# Miscorrection fraction of triple errors in an odd-weight-column SEC-DED code

## Conventions

A parity-check matrix has $r\ge 3$ rows and $n\ge 4$ distinct columns over the binary field, each of odd weight. There are $N=2^{r-1}$ odd-weight columns in all; $m=N-n$ of them are omitted. $A_4$ is the number of codewords of weight 4, and $B_4$ is the number of four-element sets of omitted columns with sum zero.

The decoder flips bit $i$ if the syndrome equals column $i$, accepts a zero syndrome, and reports every other syndrome as uncorrectable. A triple error is silently miscorrected if the decoder flips a fourth bit and reports a successful correction. All $\binom n3$ triples are equally likely.

## Results

**1. Fraction.**
$$F=\frac{4A_4}{\binom n3},\qquad F=1\ \text{at}\ n=N .$$

**2. Dependence on the omitted columns.** For $n\ge4$,
$$F=\frac{n-3}{N-3}+\frac{4}{\binom n3}\left[B_4-\frac{\binom m4}{N-3}\right].$$
The first term is the mean of $F$ over all sets of $n$ odd-weight columns, rank-deficient sets included.

**3. Lower bound.**
$$F\ \ge\ F_{\min}=\frac{n(n-1)-2(N-1)}{(n-2)(N-1)} .$$
It becomes positive at the crossover length $n_c=\tfrac12\left(1+\sqrt{8N-7}\right)$. Beyond $n_c$, no choice of columns avoids miscorrection.

The lower bound leaves zero at $n_c$ and then closes in on the mean fraction, until both reach 1 at $n=N$. The two are plotted against the code length $n$ for $r=$ 6 check bits, that is, $N=$ 32; below $n_c$, where $F_{\min}$ is negative, the bound is drawn as zero.

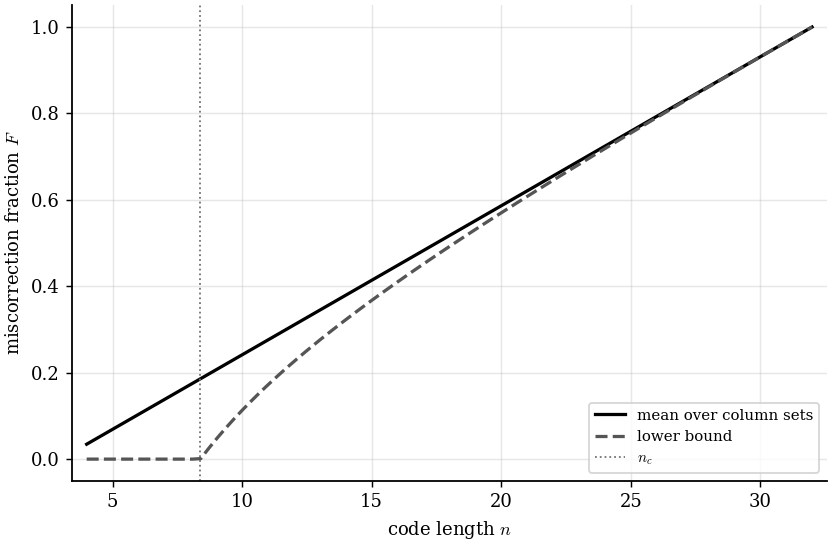

**4. Frequency in a scrubbed memory.** Let bits flip independently, in both directions, at rate $\lambda$, and let each scrub interval $\tau$ start with the correct codeword. The mean frequency per word of miscorrected triple errors is
$$f=\frac{4A_4}{\tau}\,p^3(1-p)^{n-3},\qquad p=\tfrac12\left(1-e^{-2\lambda\tau}\right).$$

## Dimensional analysis

$F$ is a ratio of counts, so no time, length or energy enters it. Its natural length variable is $\nu=n/N$. The frequency contains two dimensional quantities, $\lambda$ (inverse time) and $\tau$ (time), which form one dimensionless group $\lambda\tau$. Hence $f\tau$ is a function of $\lambda\tau$, $n$ and $A_4$.

## Regimes and crossovers

| Regime | Leading behaviour with correction |
|---|---|
| $m$ fixed, $N\to\infty$ | $F=1-m/N-3m/N^2+O(N^{-3})$ |
| $\nu$ fixed, $N\to\infty$ | mean $F=\nu-3(1-\nu)/N+O(N^{-2})$ |
| $\nu$ fixed, $N\to\infty$ | $F_{\min}=\nu-(1-\nu)(2+\nu)/(\nu N)+O(N^{-2})$ |
| $n$ fixed, $N\to\infty$ | mean $F=\dfrac{n-3}{N}\left(1+\dfrac3N+\dots\right)$ |
| $\lambda\tau\to0$ | $f=4A_4\lambda^3\tau^2\,(1-n\lambda\tau+\dots)$ |
| $\lambda\tau\to\infty$ | $f\tau=4A_4\,2^{-n}\left[1+(n-6)e^{-2\lambda\tau}+\dots\right]$ |

In $n$, the mean fraction passes one half at $n=(N+3)/2$. In time, for $n>6$, the probability per interval $f\tau$ peaks at $p=3/n$, that is, at $\lambda\tau=-\tfrac12\ln(1-6/n)$. This peak separates the cubic rise of $f\tau$ from its approach to a constant.

A second crossover compares miscorrected triples with double errors, all of which are detected. Their probabilities are equal at
$$p_\times=\left[1+\frac{(n-2)F}{3}\right]^{-1},$$
provided that this value is below one half.

## Numbers for a (22, 16) code in a controller memory

Here $r=$ 6, $N=$ 32 and $m=$ 10. The code uses all 6 columns of weight 1 and 16 of the 20 columns of weight 3. Two choices of the four omitted weight-3 columns, written as the positions of their ones, are:

- choice A: 123, 145, 246, 356;
- choice B: 126, 123, 345, 456.

Both leave 9 ones in every row.

| Quantity | Choice A | Choice B |
|---|---|---|
| $B_4$ | 5 | 7 |
| $A_4$ | 250 | 252 |
| miscorrected triples, of 1540 | 1000 | 1008 |
| $F$ | 0.6494 | 0.6545 |

Both fractions lie between $F_{\min}=$ 0.6452 and the mean 0.6552. The crossover length is $n_c=$ 8.39, and the mean fraction passes one half at $n=$ 17.5.

One more check bit for the same 16 data bits gives $n=$ 23 and $N=$ 64. The mean then falls to 0.328 and the lower bound to 0.287.

For the time scale, take a model memory of 10⁶ words with an assumed flip rate $\lambda=$ 10⁻⁶ s⁻¹ per bit and an assumed scrub interval $\tau=$ 1000 s; the number of words is also assumed. With choice A, the leading term gives 0.001000 miscorrected triples per second in the whole memory, and the full expression gives 9.783 × 10⁻⁴ per second. In the leading regime, halving $\tau$ divides this frequency by four.

The peak of $f\tau$ lies at $\lambda\tau=$ 0.159. Miscorrected triples equal detected doubles at $p_\times=$ 0.188, or $\lambda\tau=$ 0.235.

## Proofs

**Result 1.** The sum of three odd-weight columns $h_i,h_j,h_k$ has odd weight, so the syndrome is nonzero. If it equals a column $h_l$, then $l$ differs from $i,j,k$; otherwise two distinct columns would be equal. Thus $h_i+h_j+h_k+h_l=0$, and the four positions support a codeword of weight 4. Conversely, each such codeword contains four triples, and each of them is miscorrected. A triple fixes its fourth position, so no triple is counted twice. This gives $4A_4$ miscorrected triples. At $n=N$ every odd-weight syndrome is a column, so every triple is miscorrected.

**Result 2.** Among all $N$ odd-weight columns, the number of zero-sum quadruples is $N(N-1)(N-2)/24$. Of these, $(N-1)(N-2)/6$ contain a given column, $(N-2)/2$ a given pair, and one a given triple. Inclusion–exclusion over the omitted columns yields
$$A_4-B_4=\frac{N(N-1)(N-2)}{24}-\frac{m(N-1)(N-2)}{6}+\frac{m(m-1)(N-2)}{4}-\binom m3 .$$
With $n=N-m$ the right side equals $\left[\binom n4-\binom m4\right]/(N-3)$. Multiplication by $4/\binom n3$ gives result 2, since $4\binom n4/\binom n3=n-3$.

In a random set of four columns, the fourth completes a zero sum with probability $1/(N-3)$. The mean of $A_4$ is therefore $\binom n4/(N-3)$, which gives the stated mean of $F$.

For fixed $m$, a triple lies in at most one quadruple, so $B_4\le\binom m3/4$. The bracket in result 2 is then bounded, and its prefactor is $O(N^{-3})$. Expanding $1-m/(N-3)$ gives the first table row.

**Result 3.** Let $c_s$ be the number of column pairs with sum $s$. The sums are nonzero and of even weight, so $s$ takes at most $N-1$ values, and $\sum_s c_s=P=\binom n2$. Two different pairs with equal sum are disjoint and form a weight-4 codeword; each codeword splits into two pairs in three ways. By the Cauchy–Schwarz inequality,
$$A_4=\frac13\sum_s\binom{c_s}{2}\ \ge\ \frac P6\left(\frac{P}{N-1}-1\right).$$
Multiplication by $4/\binom n3$ gives $F_{\min}$. It vanishes at $n(n-1)=2(N-1)$, whose positive root is $n_c$.

**Result 4.** The probability that a bit is wrong obeys $dp/dt=\lambda(1-2p)$ with $p(0)=0$, which gives the stated $p$ at $t=\tau$. Each of the $4A_4$ triples occurs alone with probability $p^3(1-p)^{n-3}$. For small $\lambda\tau$, $p=\lambda\tau(1-\lambda\tau+\dots)$; the factors $p^3$ and $(1-p)^{n-3}$ contribute $-3\lambda\tau$ and $-(n-3)\lambda\tau$, together $-n\lambda\tau$. For large $\lambda\tau$, put $\varepsilon=e^{-2\lambda\tau}$; then
$$p^3(1-p)^{n-3}=2^{-n}(1-\varepsilon)^3(1+\varepsilon)^{n-3}=2^{-n}\left[1+(n-6)\varepsilon+\dots\right].$$
Setting the derivative with respect to $p$ to zero gives $3(1-p)=(n-3)p$, hence $p=3/n$. Equating $4A_4p^3(1-p)^{n-3}$ to $\binom n2p^2(1-p)^{n-2}$ gives $p_\times$.

**The values of $B_4$.** The omitted set consists of the 6 columns of weight 5 and four columns of weight 3. Zero-sum quadruples arise as follows.

- Three weight-5 columns sum to the complement of a weight-3 column. Each omitted weight-3 column therefore gives one quadruple: 4 in both choices.
- Two weight-5 columns match two weight-3 columns that share two positions: 0 in A, 2 in B.
- The four weight-3 columns cover each position twice and sum to zero: 1 in both choices.
- Three weight-3 columns sum to the fourth, which has weight 3 and so cannot equal a weight-5 column: 0.
- Four weight-5 columns have a sum of weight 4: 0.

The totals are the tabulated $B_4$, and result 2 converts them to $A_4$ and $F$.